Dear colleague,

You can divide a dimer's SAPT energy among functional groups, but the pair terms depend on how you share the bond that links the groups. I use the fluoromethane dimer, with each monomer cut into CH₃ and F.

**What adds up**

Take closed-shell Hartree–Fock monomers with real orbitals, localised by orthogonal rotation within the occupied space. Each nucleus and occupied orbital has fragment weights that sum to one.

- **Electrostatics**, $E_{elst}^{(10)}$, is bilinear in the two charge distributions, so its fragment-pair terms sum to the whole.
- **Exchange** is $E_{exch}^{(10)}(S^2)=-\sum_{ab}\langle\Psi_0|V-\langle V\rangle|\Psi_{ab}\rangle$. Here $\Psi_0=\Psi_A\Psi_B$, and $\Psi_{ab}$ has occupied spin orbitals $a$ and $b$ swapped between the monomers. The orbitals carry the labels; nuclei enter through $V$.
- **Induction** of A by B is $E_{ind}^{(20)}=2\sum_{ar}x_{ar}\omega_{ar}$, where $\omega$ is B's potential, $x_{ar}=-\omega_{ar}/(\epsilon_r-\epsilon_a)$ and $r$ is virtual. I rotate $a$ to localised orbitals in both factors, keep $x$ for the whole of B, and split $\omega$ by source fragment. Polarisation of B is treated likewise.
- **Dispersion** is $E_{disp}^{(20)}=4\sum_{abrs}t_{ar,bs}(ar|bs)$, with $t_{ar,bs}=-(ar|bs)/(\epsilon_r+\epsilon_s-\epsilon_a-\epsilon_b)$. Rotating $a$ and $b$ in both factors preserves the sum.

**The charge you choose**

Without the C–F pair, each fragment has nuclear charge 9 and 8 electrons. Give CH₃ a share $w$ of the pair, and transfer $\zeta$ units of carbon's nuclear charge to the F fragment. Then

$$q_{CH_3}=1-2w-\zeta=q,\qquad q_F=-q .$$

A pair's monopole term vanishes if either of its fragments is neutral. All four vanish when $2w+\zeta=1$. Equal sharing ($w=1/2$, $\zeta=0$) satisfies this, as does giving F the whole pair plus one nuclear unit ($w=0$, $\zeta=1$). Below, $\zeta=0$.

**Electrostatic scaling**

My model monomer has point charges $+e$ at C, $+e$ at F and $-2e$ at a fraction $s$ of the way from C to F. I assume a C–F distance $d=$ 1.4 Å and $s=$ 0.65. The monomers are collinear and equally oriented, with C–C distance $R>d$. The numbers below belong to this model.

With $k=e^2/4\pi\varepsilon_0$ and $\rho=R/d$, dimensional analysis gives $E=(k/d)f(\rho,q,s)$. Summing the charges for CH₃···CH₃ gives

$$f_{CC}=\frac{q^2}{\rho}-\frac{2(1-q)s^2}{\rho(\rho^2-s^2)} .$$

For $q\ne0$, the far limit is $q^2/\rho$, with leading correction $-2(1-q)s^2/\rho^3$. For $q=0$, the leading term is $-2s^2/\rho^3$. When $0<|q|<1$, the two parts cancel at

$$\rho_0=\frac{s\sqrt{1+(1-q)^2}}{|q|},$$

provided $\rho_0>1$. For small $|q|$, $\rho_0\simeq(\sqrt2\,s/|q|)(1-q/2)$. A share $w=$ 0.45 puts this crossover at 12.2 Å.

| $w$ | $q$ | CH₃···CH₃ at 5 Å (meV) | at 20 Å (meV) |
|---|---|---|---|
| 1/2 | 0 | −197 | −2.99 |
| 0.45 | 0.10 | −149 | 4.51 |
| 0 | 1 | 2880 | 720 |

The four-pair total does not depend on $w$:

$$f_{tot}=\frac2\rho\left[\frac1{\rho^2-1}-\frac{2s^2}{\rho^2-s^2}-\frac{2t^2}{\rho^2-t^2}\right],\quad t=1-s .$$

It is −16.4 meV at 5 Å. Far away,

$$f_{tot}\simeq-\frac{2(1-2s)^2}{\rho^3}+\frac{2(1-2s^4-2t^4)}{\rho^5}.$$

As $\rho\to1^+$, it approaches $1/(\rho-1)+13/2-4/(1-s^2)-4/(1-t^2)$. The two far terms balance at 3.65 Å; the full expression changes sign at 4.00 Å.

At what distance does a slightly unequal share of the bond reverse the sign of the CH₃···CH₃ term? The plot shows this term against the C–C distance $R$ for $w=1/2$ and $w=$ 0.45, together with the four-pair total, with $d=$ 1.4 Å and $s=$ 0.65 held fixed. The term for $w=$ 0.45 turns positive beyond 12.2 Å, while the equal-sharing term and the total stay negative over the whole range shown.

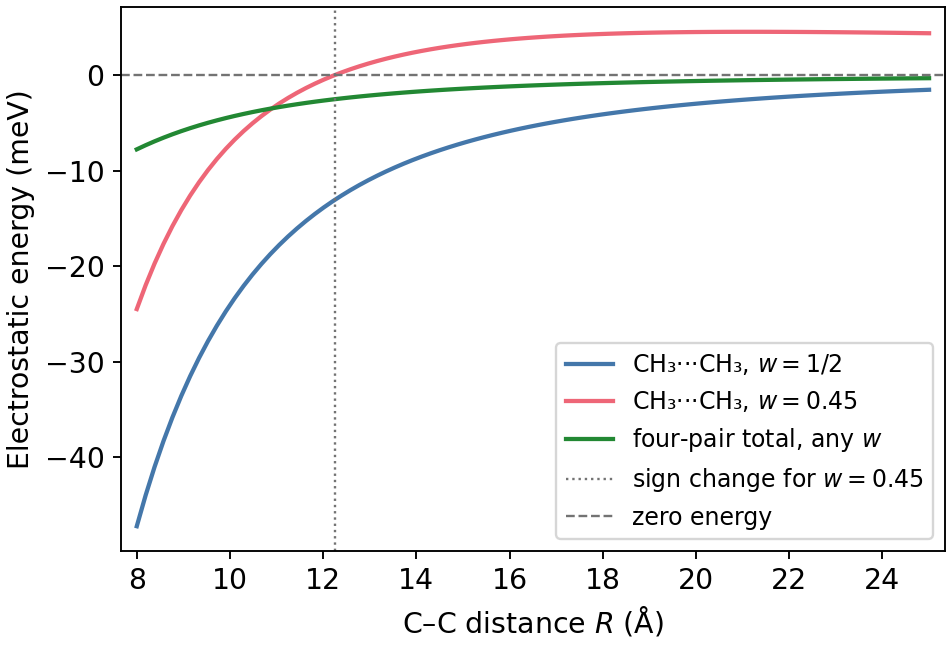

**The other three terms**

For induction, treat A as a polarisable point at its carbon. Away from B, the field of B's CH₃ is

$$F_{CH_3}\simeq\frac{e}{4\pi\varepsilon_0}\left[\frac q{R^2}+\frac{2(1-q)sd}{R^3}\right].$$

The whole of B gives $F\simeq(e/4\pi\varepsilon_0)\,2d(2s-1)/R^3$. A target fragment with polarisability $\alpha_a$ contributes $-\frac12\alpha_aFF_{CH_3}$. This scales as $qR^{-5}$ for a charged source and $R^{-6}$ for a neutral one. The two parts of $F_{CH_3}$ match at $R=2(1-q)sd/|q|$, or 16.4 Å for $w=$ 0.45.

Dispersion has no such monopole. Occupied–virtual orthogonality makes every transition density neutral, so both factors begin at $R^{-3}$ and their product at $R^{-6}$. The next multipole gives a relative correction of order $1/R$.

Exchange contains two intermonomer orbital products. For tails with a common decay constant $\kappa$, it falls as $e^{-2\kappa L}$ times powers of the separation $L$. Two 1s model orbitals, with $x=\kappa L$, have overlap

$$S=e^{-x}(1+x+x^2/3).$$

At small $x$, $S\simeq1-x^2/6$, which violates the small-overlap premise. At large $x$, $S\simeq(x^2/3)e^{-x}(1+3/x)$. The quadratic term equals the other two together at $x=$ 3.79. With an assumed $\kappa=$ 2 Å⁻¹, that is $L=$ 1.90 Å. At $R=$ 5 Å, the facing F and C are separated by $L=R-d$, and $S^2=$ 3.62 × 10⁻⁴.

So fix $2w+\zeta=1$ before comparing groups: a different choice changes the electrostatic pair terms while leaving their total unchanged.